\section{A maximally flat interleaver with two delays}

\subsection{Premises and conventions}

Two identical single-mode waveguides, numbered 1 and 2, are joined by three directional couplers. Between the first and second couplers, guide 1 is longer than guide 2 by $\Delta L$. Between the second and third couplers, guide 1 is again the longer one, by $2\Delta L$ plus a short piece that adds a phase $\pi$. Light enters in guide 1. The cross port is the output of guide 2, and the bar port is the output of guide 1. The following premises hold throughout.
\begin{enumerate}
\item The circuit has no loss and no reflection.
\item The couplers do not depend on frequency within the band considered.
\item Fields vary as $e^{i(\beta z-2\pi\nu t)}$, with the same propagation constant $\beta(\nu)$ in both guides.
\end{enumerate}

With amplitudes $a_1,a_2$ normalised so that $|a_j|^2$ is power, coupler $j$ and a differential phase $\varphi$ act through
\begin{equation}
C(\theta_j)=\begin{pmatrix}\cos\theta_j & i\sin\theta_j\\ i\sin\theta_j&\cos\theta_j\end{pmatrix},\qquad
D(\varphi)=\begin{pmatrix}e^{i\varphi/2}&0\\0&e^{-i\varphi/2}\end{pmatrix}.
\end{equation}
The phase common to both guides has been dropped from $D$, since it does not change any power. The power coupling is $\kappa_j=\sin^2\theta_j$ with $0\le\theta_j\le\pi/2$, so each $\kappa_j$ between 0 and 1 corresponds to one angle. Let $\phi=\beta\Delta L$ be the phase of the first delay and $\psi$ that of the second. The circuit matrix and the cross-port power for unit input are
\begin{equation}
M=C(\theta_3)\,D(\psi)\,C(\theta_2)\,D(\phi)\,C(\theta_1),\qquad P=|M_{21}|^2,\qquad \psi=2\phi+\pi .
\end{equation}

The design task is to find couplers for which $P=1$ at $\phi=0$ (passband centre), $P=0$ at $\phi=\pi$ (stopband centre), and as many derivatives as possible vanish at both points.

\subsection{Conditions at the two band centres}

Two properties of the matrices settle the band centres. Successive couplers add their angles, $C(\theta)C(\theta')=C(\theta+\theta')$. A phase $\pi$ reverses the sign of a coupler: $D(\pi)=\mathrm{diag}(i,-i)$ changes the sign of the off-diagonal elements when it is moved through $C$, so
\begin{equation}
D(\pi)\,C(\theta)=C(-\theta)\,D(\pi).
\end{equation}
The same relation holds for $D(3\pi)=-D(\pi)$.

At $\phi=0$ the second phase is $\psi=\pi$, and
\begin{equation}
M=C(\theta_3)D(\pi)C(\theta_1+\theta_2)=C(\theta_3-\theta_1-\theta_2)\,D(\pi).
\end{equation}
At $\phi=\pi$ the second phase is $\psi=3\pi$. Since $D(3\pi)D(\pi)=D(4\pi)$ is the unit matrix,
\begin{equation}
M=C(\theta_3)D(3\pi)C(\theta_2)D(\pi)C(\theta_1)=C(\theta_1-\theta_2+\theta_3).
\end{equation}
The cross-port powers are therefore
\begin{equation}
P(0)=\sin^2(\theta_1+\theta_2-\theta_3),\qquad P(\pi)=\sin^2(\theta_1-\theta_2+\theta_3).
\label{eq:centres}
\end{equation}

Both arguments lie between $-\pi/2$ and $\pi$. The condition $P(0)=1$ thus requires the first argument to be $\pi/2$ or $-\pi/2$. The value $-\pi/2$ needs $\theta_1=\theta_2=0$ and $\theta_3=\pi/2$, which gives $P(\pi)=1$ and is excluded. The condition $P(\pi)=0$ requires the second argument to be $0$ or $\pi$. The value $\pi$ needs $\theta_1=\theta_3=\pi/2$ and $\theta_2=0$, which gives $P(0)=0$ and is excluded as well. What remains is
\begin{equation}
\theta_1+\theta_2-\theta_3=\frac{\pi}{2},\qquad \theta_1-\theta_2+\theta_3=0 .
\end{equation}
The sum and the difference of these equations give
\begin{equation}
\theta_1=\frac{\pi}{4},\qquad \theta_2-\theta_3=\frac{\pi}{4}.
\label{eq:family}
\end{equation}
The first coupler must divide the power equally, $\kappa_1=1/2$. One free parameter is left, and flatness will fix it.

\subsection{The spectrum between the centres}

To follow the power through the circuit, define the real quantities
\begin{equation}
u=2\,\mathrm{Re}(a_1^*a_2),\qquad v=2\,\mathrm{Im}(a_1^*a_2),\qquad w=|a_1|^2-|a_2|^2 .
\end{equation}
A delay multiplies $a_1^*a_2$ by $e^{-i\varphi}$ and leaves $w$ unchanged:
\begin{equation}
u'=u\cos\varphi+v\sin\varphi,\qquad v'=v\cos\varphi-u\sin\varphi,\qquad w'=w .
\end{equation}
For a coupler, insertion of $a_1'=a_1\cos\theta+i a_2\sin\theta$ and $a_2'=i a_1\sin\theta+a_2\cos\theta$ gives
\begin{equation}
u'=u,\qquad v'=v\cos2\theta+w\sin2\theta,\qquad w'=w\cos2\theta-v\sin2\theta .
\end{equation}

Write $\alpha_2=2\theta_2$ and $\alpha_3=2\theta_3$. The input is $(u,v,w)=(0,0,1)$, and the successive states are
\begin{align}
\text{after coupler 1:}\quad &(0,\;1,\;0),\\
\text{after delay 1:}\quad &(\sin\phi,\;\cos\phi,\;0),\\
\text{after coupler 2:}\quad &(\sin\phi,\;\cos\alpha_2\cos\phi,\;-\sin\alpha_2\cos\phi).
\end{align}
The second delay changes $v$ to $\cos\alpha_2\cos\phi\cos\psi-\sin\phi\sin\psi$ and keeps $w$. The third coupler then produces the final $w$. Because the total power is 1, $P=(1-w)/2$, so
\begin{equation}
P=\frac12+\frac12\Big[\sin\alpha_2\cos\alpha_3\cos\phi+\sin\alpha_3\big(\cos\alpha_2\cos\phi\cos\psi-\sin\phi\sin\psi\big)\Big].
\label{eq:general}
\end{equation}

For $\psi=2\phi+\pi$ both $\cos\psi$ and $\sin\psi$ are the negatives of $\cos2\phi$ and $\sin2\phi$. The products are reduced with
\begin{equation}
\cos\phi\cos2\phi=\tfrac12(\cos\phi+\cos3\phi),\qquad \sin\phi\sin2\phi=\tfrac12(\cos\phi-\cos3\phi),
\end{equation}
and the spectrum becomes $P=\frac12+A\cos\phi+B\cos3\phi$ with
\begin{equation}
A=\tfrac12\sin\alpha_2\cos\alpha_3+\tfrac14\sin\alpha_3(1-\cos\alpha_2),\qquad
B=-\tfrac14\sin\alpha_3(1+\cos\alpha_2).
\label{eq:AB}
\end{equation}

\subsection{Flatness fixes the last two couplers}

Equation~\eqref{eq:family} means $\alpha_2=\alpha_3+\pi/2$, hence $\sin\alpha_2=\cos\alpha_3$ and $\cos\alpha_2=-\sin\alpha_3$. Let $s=\sin\alpha_3$. Since $\alpha_2\le\pi$, the angle $\alpha_3$ lies between 0 and $\pi/2$, and $s$ lies between 0 and 1. Substitution in \eqref{eq:AB} gives
\begin{equation}
A=\tfrac12(1-s^2)+\tfrac14 s(1+s)=\tfrac12+\tfrac14 s(1-s),\qquad B=-\tfrac14 s(1-s),
\end{equation}
so that
\begin{equation}
P=\tfrac12(1+\cos\phi)+\tfrac14 s(1-s)\,(\cos\phi-\cos3\phi).
\label{eq:sfamily}
\end{equation}
The case $s=0$ has $\kappa_2=1/2$ and $\kappa_3=0$. It is the single-delay interferometer, with $P=\cos^2(\phi/2)$.

$P$ is even in $\phi$, so its odd derivatives vanish at $\phi=0$. The second derivative there is
\begin{equation}
P''(0)=-\tfrac12+2s(1-s)=-\tfrac12(1-2s)^2 .
\end{equation}
It vanishes at the single value $s=1/2$. This gives $\alpha_3=\pi/6$ and $\alpha_2=2\pi/3$, and the three coupling angles are
\begin{equation}
\theta_1=\frac{\pi}{4},\qquad \theta_2=\frac{\pi}{3},\qquad \theta_3=\frac{\pi}{12}.
\end{equation}
With $\sin^2\theta=(1-\cos2\theta)/2$ the power couplings follow in closed form:
\begin{equation}
\boxed{\;\kappa_1=\frac12,\qquad \kappa_2=\frac34,\qquad \kappa_3=\frac{2-\sqrt3}{4}\;}
\end{equation}
Setting $s=1/2$ in \eqref{eq:sfamily} yields the spectrum
\begin{equation}
\boxed{\;P(\phi)=\frac12+\frac{9}{16}\cos\phi-\frac1{16}\cos3\phi\;}
\label{eq:result}
\end{equation}

\subsection{Order of flatness and complementary outputs}

With $\cos3\phi=4\cos^3\phi-3\cos\phi$, equation~\eqref{eq:result} becomes
\begin{equation}
P=\tfrac14\,(2+3\cos\phi-\cos^3\phi),\qquad \frac{dP}{d\phi}=-\frac34\sin^3\phi .
\end{equation}
The slope has a triple zero at $\phi=0$ and at $\phi=\pi$. The first three derivatives of $P$ therefore vanish at both centres. The fourth derivative at $\phi=0$ is $-9/2$, and near this point
\begin{equation}
P=1-\tfrac{3}{16}\phi^4+O(\phi^6).
\end{equation}
Since $s=1/2$ is the one member of the family with zero second derivative, and its fourth derivative is not zero, third order is the highest flatness this layout can reach. The slope is negative for $0<\phi<\pi$, so $P$ falls monotonically from 1 to 0 and has no ripple.

The maximally flat spectrum has a broader top at $\phi=0$ and a broader floor at $\phi=\pi$ than the single-delay spectrum. The figure shows the cross-port power against $\phi/\pi$ for these two members of the family \eqref{eq:sfamily}, $s=1/2$ and $s=0$. Both pass through half power at $\phi=\pi/2$, where the maximally flat curve is the steeper one.

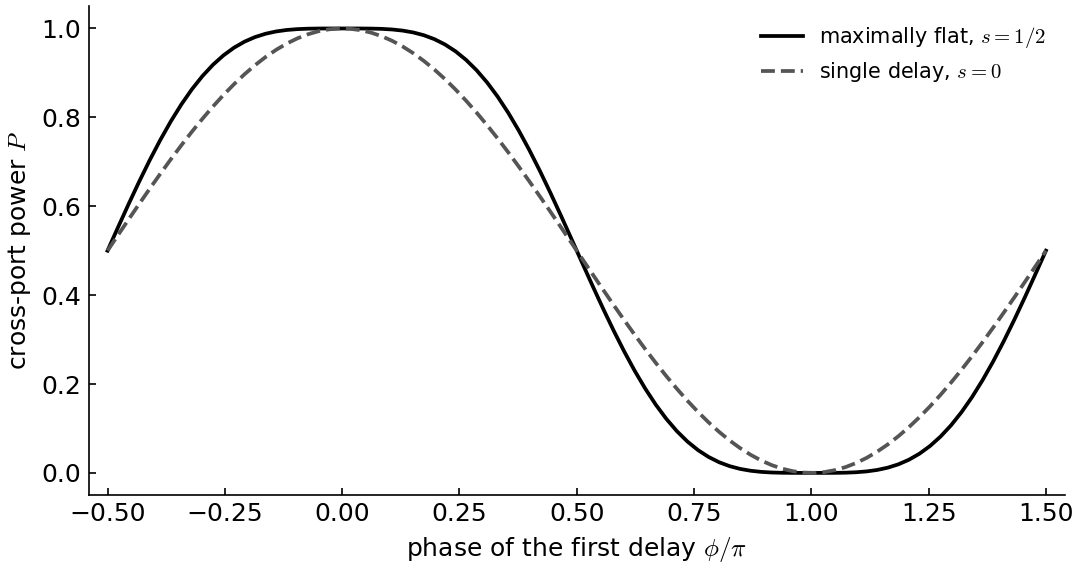

Equation~\eqref{eq:result} contains odd harmonics alone, hence $P(\phi+\pi)=1-P(\phi)$. The right-hand side is the bar-port power. The two outputs thus have the same spectrum, shifted by half a period, and each stopband has the shape of an inverted passband.

The extra phase $\pi$ is essential. Without it, $\psi=2\phi$, and the arguments in \eqref{eq:centres} become $\theta_1+\theta_2+\theta_3$ and $\theta_2+\theta_3-\theta_1$. They must equal $\pi/2$ and $0$: the alternatives $3\pi/2$ for the first and $\pi$ for the second each violate the other condition. So $\theta_1=\pi/4$ again, and \eqref{eq:general} applies with $\psi=2\phi$. The third-harmonic coefficient is now $B=\frac14\sin\alpha_3(1+\cos\alpha_2)\ge0$. With $A+B=1/2$ from $P(0)=1$, the curvature is $P''(0)=-A-9B=-\frac12-8B\le-\frac12$, which cannot vanish.

\subsection{Width of the flat band}

Let $\varepsilon$ be the largest tolerated missing power, $1-P\le\varepsilon$. With $q=\sin^2(\phi/2)$, so that $\cos\phi=1-2q$,
\begin{equation}
1-P=\tfrac14(1-\cos\phi)^2(2+\cos\phi)=q^2(3-2q).
\end{equation}
To solve $q^2(3-2q)=\varepsilon$, put $q=\frac12-\sin\gamma$. The left side becomes $\frac12-\frac12(3\sin\gamma-4\sin^3\gamma)=\frac12-\frac12\sin3\gamma$. The root between 0 and 1 and the phase at the band edge are
\begin{equation}
q_\varepsilon=\frac12-\sin\!\Big[\tfrac13\arcsin(1-2\varepsilon)\Big],\qquad
\phi_\varepsilon=2\arcsin\sqrt{q_\varepsilon}.
\label{eq:edge}
\end{equation}
Because $P$ is monotonic, the condition holds throughout $|\phi|\le\phi_\varepsilon$. If $\phi$ advances by $2\pi$ over a frequency period $F$, the full width is $W=\phi_\varepsilon F/\pi$. For the single-delay interferometer $1-P=q$, and the edge phase is $2\arcsin\sqrt\varepsilon$.

\subsection{Numerical illustration: an amorphous silicon interleaver}

Consider a model amorphous silicon waveguide with a passband centre at the vacuum wavelength $\lambda_0=$ 1550~nm and a target period of 100~GHz. Its effective index $n=$ 2.7 and group index $n_g=$ 3.8 are assumed. About the centre frequency $\nu_0=c/\lambda_0$ the propagation constant is taken as linear,
\begin{equation}
\beta(\nu)=\frac{2\pi n}{\lambda_0}+\frac{2\pi n_g}{c}(\nu-\nu_0).
\end{equation}
A passband at $\nu_0$ requires $\Delta L=m\lambda_0/n$ with integer $m$, and the period is $F=c/(n_g\Delta L)$. The integer that brings $\Delta L$ nearest to the length for the target period is $m=$ 1374. It gives $\Delta L=$ 788.8~\textmu m and $F=$ 100.02~GHz.

The phase $\pi$ is supplied by an additional length $\delta L=\lambda_0/(2n)=$ 287~nm, so the second path difference is $2\Delta L+\delta L=$ 1577.8~\textmu m. For the couplers, assume uniform parallel sections with $\theta_j=K\ell_j$ and an assumed coupling coefficient $K=$ 0.05~rad/\textmu m. The lengths $\ell_1,\ell_2,\ell_3$ are in the ratio $3:4:1$ and equal 15.7, 20.9 and 5.24~\textmu m.

For a tolerated missing power $\varepsilon=$ 0.01, equation~\eqref{eq:edge} gives $\phi_\varepsilon=$ 0.490~rad and a width $W=$ 15.6~GHz. The single-delay interferometer with the same $\Delta L$ has a width of 6.38~GHz, less than half as much.

The length $\delta L$ gives a phase $\pi$ exactly at $\nu_0$. Elsewhere $\psi=2\phi+\pi+\eta$ (modulo $2\pi$), with
\begin{equation}
\eta=\frac{2\pi n_g\,\delta L}{c}(\nu-\nu_0)=\frac{\pi}{m}\,\frac{\nu-\nu_0}{F}.
\end{equation}
From \eqref{eq:general}, with $\sin\alpha_3=\frac12$ and $\cos\alpha_2=-\frac12$, the derivative obeys $|\partial P/\partial\psi|\le\frac14\sqrt{\frac14\cos^2\phi+\sin^2\phi}\le\frac14$. For $|\nu-\nu_0|\le F/2$ the power thus changes by at most $\pi/(8m)=$ 2.86 × 10⁻⁴. At the adjacent stopband centre $\phi=\pi$ (modulo $2\pi$) and $\eta=\pi/(2m)$, and \eqref{eq:general} gives the leakage
\begin{equation}
P=\tfrac14\sin^2(\eta/2),
\end{equation}
which is 8.17 × 10⁻⁸ of the input power.

Finally, let all three coupling angles be too large by an assumed common fraction $r=$ 0.05, with $\psi=2\phi+\pi$ retained. By \eqref{eq:centres} the stopband argument stays zero, and the cross-port null survives. The passband argument becomes $(1+r)\pi/2$, and the power missing from the cross port at the passband centre is $\sin^2(\pi r/2)=$ 0.00616.